**How the bandwidth of a quarter-wave transformer responds to a change**

**The question**

A microstrip section on an alumina substrate matches a source line of Z₀ = 50 Ω to a resistive load of Z_L = 10 Ω at f₀ = 10 GHz. The reflection magnitude may not exceed Gm = 0.1. The section is modelled as a lossless line with an assumed effective permittivity ε = 7, independent of frequency. One item is now changed at a time:

A. The load rises to 20 Ω.
B. The load rises to 250 Ω.
C. The permitted reflection rises to 0.2.
D. The section is made three quarters of a wavelength long instead of one quarter.
E. The effective permittivity rises to an assumed 7.7, while the printed strip keeps its width and length.

In A to D the strip is redesigned: its width gives the matching impedance, and its length gives the stated number of quarter waves at f₀. In which direction does the fractional bandwidth move, and by how much?

**The result to reason from**

Phasors vary as exp(jωt). Both Z₀ and Z_L are real, positive, unequal and independent of frequency, and 0 < Gm < 1. The line has characteristic impedance Z₁, length ℓ and electrical length θ = 2πfℓ/v, with a constant phase velocity v. The reflection coefficient Γ is taken at the input of the section, relative to Z₀. The fractional bandwidth W is the width of the frequency interval around the band centre in which |Γ| ≤ Gm, divided by the centre frequency.

The input impedance of the loaded line is

Z_in = Z₁ (Z_L cos θ + j Z₁ sin θ) / (Z₁ cos θ + j Z_L sin θ).

Inserting this in Γ = (Z_in − Z₀)/(Z_in + Z₀) gives Γ = N/D with

N = Z₁(Z_L − Z₀) cos θ + j(Z₁² − Z₀Z_L) sin θ,
D = Z₁(Z_L + Z₀) cos θ + j(Z₁² + Z₀Z_L) sin θ.

The difference of the squared magnitudes does not depend on θ:

|D|² − |N|² = 4Z₁²Z₀Z_L (cos²θ + sin²θ) = 4Z₁²Z₀Z_L.

Division of |N|² by this difference yields

|Γ|²/(1 − |Γ|²) = s² cos²θ + q² sin²θ,  (1)

where, with Zm = √(Z₀Z_L),

s = |Z_L − Z₀|/(2Zm),  q = (Z₁/Zm − Zm/Z₁)/2.

The number s measures the mismatch between source and load. The number q measures the error of the line impedance. The left side of (1) increases with |Γ|, so the requirement |Γ| ≤ Gm is equivalent to

s² cos²θ + q² sin²θ ≤ g²,  g = Gm/√(1 − Gm²).  (2)

For the matching impedance Z₁ = Zm, q vanishes and (2) becomes |cos θ| ≤ u with u = g/s. If u < 1, the interval around θ = π/2 is |θ − π/2| ≤ arcsin u. A quarter-wave section has θ = πf/(2f₀), and therefore

W = (4/π) arcsin u = 2 − (4/π) arccos u,

u = 2Gm √(Z₀Z_L) / [√(1 − Gm²) |Z_L − Z₀|].  (3)

If u ≥ 1, the requirement holds at every frequency.

For the original design, Zm = 22.4 Ω and u = 0.112. The fractional bandwidth is 14.3 %, which is 1.43 GHz at the stated centre. The model line is 2.83 mm long, from ℓ = c/(4f₀√ε).

**Prediction by reasoning**

One property of (3) gives a lower bound on the growth in A and C. The arcsine is convex between 0 and 1 and vanishes at 0, so arcsin(u)/u increases with u. If u grows by some factor, W grows by more than that factor.

*A. Load nearer to the source.* The mismatch s falls, so the band widens. With the resistance ratio r = Z₀/Z_L, the mismatch is s = (r − 1)/(2√r). The change takes r from 5 to 5/2 and reduces s by the factor 4√2/3 = 1.89. The bandwidth must grow by somewhat more than this. 

*B. Load above the source.* The new load exceeds Z₀ by the same factor by which the old one lay below it. Replacing r by 1/r leaves |r − 1|/√r unchanged. Hence s, u and W stay the same, although the load resistance has risen by a factor of 25. The line impedance does change: it must now be 112 Ω.

*C. Looser reflection limit.* The band widens. Gm doubles, and g more than doubles because 1/√(1 − Gm²) also rises. The convexity of the arcsine adds to the increase. The bandwidth must therefore more than double.

*D. Longer section.* At f₀ the electrical length is 3π/2, where cos θ again vanishes and the match is perfect. The permitted interval in θ still has half-width arcsin u. The electrical length now changes three times as fast with frequency, since θ = 3πf/(2f₀). The bandwidth therefore falls to exactly one third.

*E. Higher permittivity under a finished strip.* This change acts twice. In the quasi-TEM description of a nonmagnetic substrate, the inductance per length L′ is fixed by the strip geometry, while the capacitance per length C′ is proportional to ε. Since v = 1/√(L′C′) and Z₁ = √(L′/C′), both fall as 1/√ε.

The lower velocity moves the centre down to f_c = f₀/√(1 + δ), where δ is the relative increase of ε. This alone would leave the fractional bandwidth unchanged. The lower impedance introduces an error q, with Z₁/Zm = 1/√(1 + δ) and

q² = δ²/[4(1 + δ)].  (4)

For |q| < g < s, condition (2) becomes

cos²θ ≤ (g² − q²)/(s² − q²).  (5)

The right side is smaller than g²/s², because (g² − q²)s² < g²(s² − q²) reduces to g² < s². The fractional bandwidth must shrink. The sign of q has no influence, so an impedance error in the other direction would also narrow the band.

For the size, take δ and Gm as small quantities of the same order. Then g ≈ Gm, q² ≈ δ²/4 and s² − q² ≈ s², so to leading order the bandwidth is multiplied by √[1 − δ²/(4Gm²)]. Here δ = 0.100, and the estimated factor is 0.866.

**Prediction by calculation**

Equation (3) gives the bandwidths for A, B and C. One third of the original value gives D. For E, the bandwidth is (4/π) times the arcsine of the square root of the right side of (5), and it is referred to the new centre f_c.

Original: W = 14.3 %.
A: W = 27.2 %, a factor of 1.90.
B: W = 14.3 %, unchanged.
C: W = 29.3 %, a factor of 2.04.
D: W = 4.78 %, a factor of 1/3.
E: W = 12.6 %, a factor of 0.881.

The signs agree with the reasoning. In A the factor lies above the ratio of the mismatches and below 2. In C it lies above 2.

The plot below shows |Γ| against frequency for Z₀ = 50 Ω, with Z_L = 10 Ω except in A and B, and ε = 7 except in E. Each band is the interval in which the curve stays below the lower horizontal line; for C, it is the interval in which the original curve stays below the upper one. The curve is flatter in A and steeper in D, while in E its minimum moves down in frequency and no longer reaches zero.

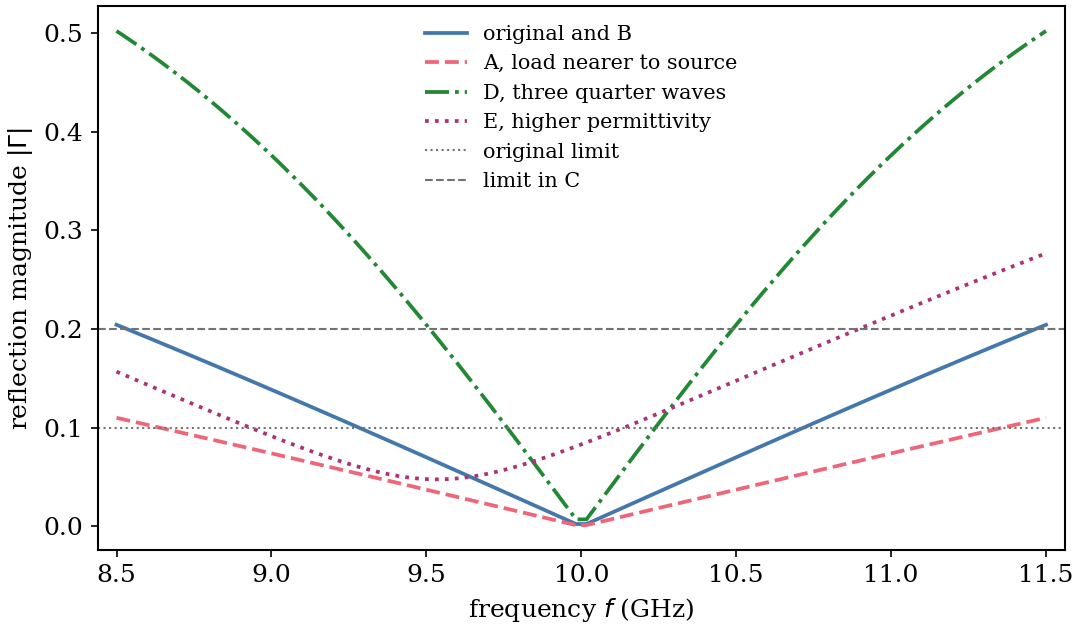

**How much load change would double the bandwidth?**

Case A can be turned around. A desired bandwidth W requires s = g/sin(πW/4). For a load below Z₀, the definition of s reads √r − 1/√r = 2s. Its positive solution is √r = s + √(1 + s²), so

Z_L = Z₀/[s + √(1 + s²)]².  (6)

Twice the original bandwidth requires Z_L = 20.9 Ω, which is above the load chosen in A.

If the load rises further, u reaches 1 when s = g. Since s²/(1 + s²) = (Z_L − Z₀)²/(Z_L + Z₀)², this happens when the reflection of the load connected directly to the source line equals Gm. For a load below Z₀ the corresponding resistance is

Z_L = Z₀(1 − Gm)/(1 + Gm) = 40.9 Ω.

From there up to Z₀, the transformer meets the reflection limit at every frequency within the model.

**Does the altered substrate still serve the original frequency?**

Fractional bandwidth does not answer this question, because the centre has moved. In case E the centre lies at 9.535 GHz, and the permitted band runs from 8.932 to 10.14 GHz. Its absolute width is 1.20 GHz, compared with 1.43 GHz before. The absolute width falls by a larger factor than W, since the centre frequency falls as well.

The original frequency f₀ still lies inside the band. There the electrical length is θ = (π/2)√(1 + δ), and (1) gives |Γ| = 0.0831. At the new centre, cos θ = 0 and (1) gives |Γ| = |q|/√(1 + q²) = 0.0476. This second reflection comes from the impedance error alone. Shortening the strip to restore the centre to f₀ would therefore leave that reflection in place. It vanishes if Z₁ is brought back to Zm.

The five cases separate three kinds of response. The resistance ratio, the reflection limit and the error of the line impedance set the permitted interval of electrical length. The number of quarter waves converts that interval into a fractional bandwidth. The phase velocity and the strip length place the band on the frequency axis.